# How straight are two bands that almost touch?

An electron moves in one dimension through square wells and barriers, each 2 bohr wide. At a barrier height of 3.701 hartree, the third and fourth bands of this model crystal touch at the zone boundary, and they leave the touching point as straight lines. A barrier 1% higher opens a gap between them. The exact bands show how far each effect reaches: the gap, the straight line, and the bending away from it.

Here $\kappa$ is the distance from the zone boundary, $v$ the slope at the touching point, and $E_m$ the middle of the gap (for the tuned barrier, the touching energy). Measuring from $E_m$ removes a common upward shift of 0.024 hartree caused by the higher barrier.

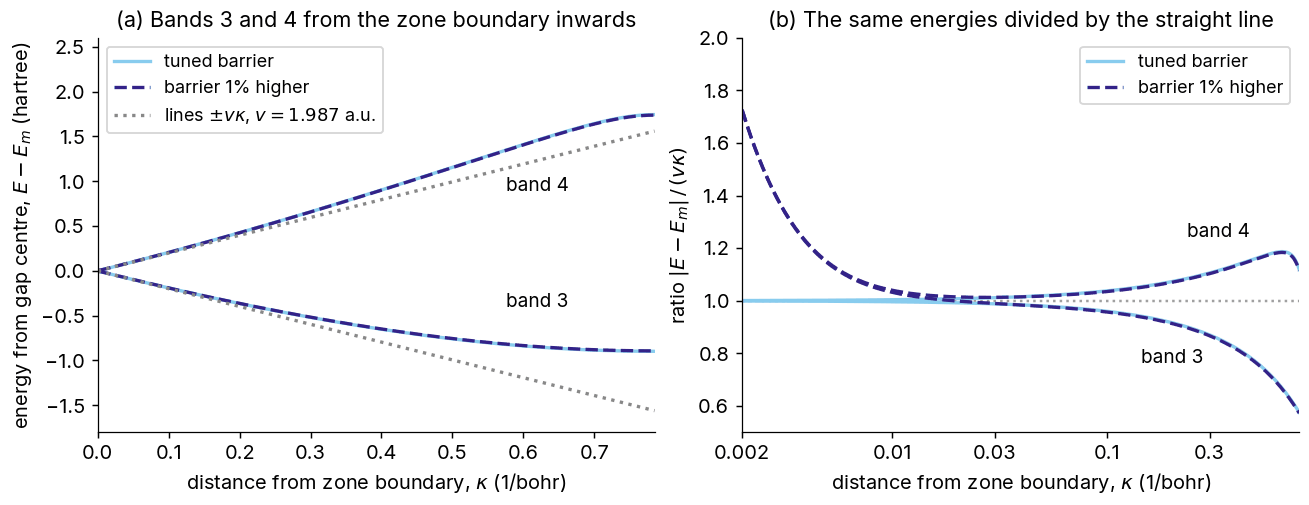

## 1. At the right-hand edge of panel (a), which matters more: the bending or the 1% change of barrier?

The bending, by a wide margin. Band 3 ends near $-0.9$ hartree, while its dotted line has run on to about $-1.55$. The line is wrong by some 0.65 hartree. Band 4 misses its own line by less than a third of that.

The change of barrier is hidden in panel (a), because the dark dashes lie on top of the light curves. The computed energies resolve it: at this edge the two versions of band 3 differ by only about 0.005 hartree. For band 3, the bending is therefore more than a hundred times larger.

## 2. How large is the gap that panel (a) hides?

Near the boundary, two states separated by a gap $g$ are mixed in proportion to $\kappa$, which gives

$$E-E_m=\pm\sqrt{(v\kappa)^2+(g/2)^2}.$$

Divided by $v\kappa$, the size of this energy becomes

$$r=\sqrt{1+(\kappa_g/\kappa)^2},\qquad \kappa_g=\frac{g}{2v}.$$

Read $r$ where the dashed curves start, at the left edge of panel (b). Square it and subtract one: the result is close to 2. Hence $\kappa_g\approx\sqrt2\times0.002=0.0028$ bohr⁻¹, and

$$g=2v\kappa_g\approx2\times1.987\times0.0028\approx0.011\ \text{hartree}.$$

The wavefunctions give the same size independently. Of the two states at the touching point, one has half its weight in the barrier and the other four fifths. Raising the barrier by 0.037 hartree separates them, to first order, by $0.3\times0.037=0.011$ hartree.

That is about 0.3 eV, more than ten times the thermal energy $k_BT$ at room temperature. A gap can thus be lost in a plot of whole bands and still be large for thermal excitation. In $\kappa$, however, its reach is short: $\kappa_g$ is less than half a per cent of the way from the zone boundary to the zone centre.

## 3. Where does the bending take over from the gap?

Look at $\kappa=0.1$ bohr⁻¹ in panel (b). The two bands lie about 0.04 from the dotted line, on opposite sides. Because band 3 has negative energy here, a ratio below one means that it too has been pushed upwards. The leading bending is therefore a shift common to both bands and proportional to $\kappa^2$. In the ratio it appears as $\pm0.4\,\kappa$, with $\kappa$ in bohr⁻¹.

For $\kappa$ well above $\kappa_g$, the gap adds approximately $\tfrac12(\kappa_g/\kappa)^2$ to both ratios. The two effects are equal in size when

$$\tfrac12\,\frac{8\times10^{-6}}{\kappa^2}=0.4\,\kappa,\qquad \kappa^3=1\times10^{-5},\qquad \kappa\approx0.02\ \text{bohr}^{-1}.$$

The figure marks this balance. In band 3 the effects have opposite signs, so the lower dashed curve should cross the dotted line near this $\kappa$, and it does. In band 4 they add, and the dashed curve stays above the line throughout.

The balance is steep. At $\kappa=0.1$ the gap contributes only 0.0004 to the ratio, a hundredth of the bending. For the 1% higher barrier, the straight line describes both bands to within 5% from about 0.01 to 0.1 bohr⁻¹. Below this range the gap spoils it, and above it the bending does.

## 4. If the barrier error is cut from 1% to 0.1%, does band 4 come ten times closer to the straight line?

At its best point, no. The departure of band 4 from the line is approximately

$$r-1\approx\tfrac12\left(\frac{\kappa_g}{\kappa}\right)^2+0.4\,\kappa,$$

which is smallest at $\kappa^3=\kappa_g^2/0.4$. For the 1% error this gives $\kappa\approx0.027$ bohr⁻¹, where the upper dashed curve has its shallow minimum. The estimated departure there is 0.016. The drawn one is slightly smaller, partly because the higher barrier also lowers the slope a little, which the estimate leaves out.

The gap is proportional to a small barrier error, so $\kappa_g$ falls tenfold. The best point moves only by $10^{2/3}\approx4.6$, to about 0.006 bohr⁻¹, and the smallest departure falls by the same factor, to about 0.0035. As the gap's influence retreats towards the boundary, the bending that remains shrinks only in proportion to $\kappa$.

Beyond 0.1 bohr⁻¹, the better tuning gains almost nothing. There the light curves, whose gap is exactly closed, are already as far from the line as the dashed ones.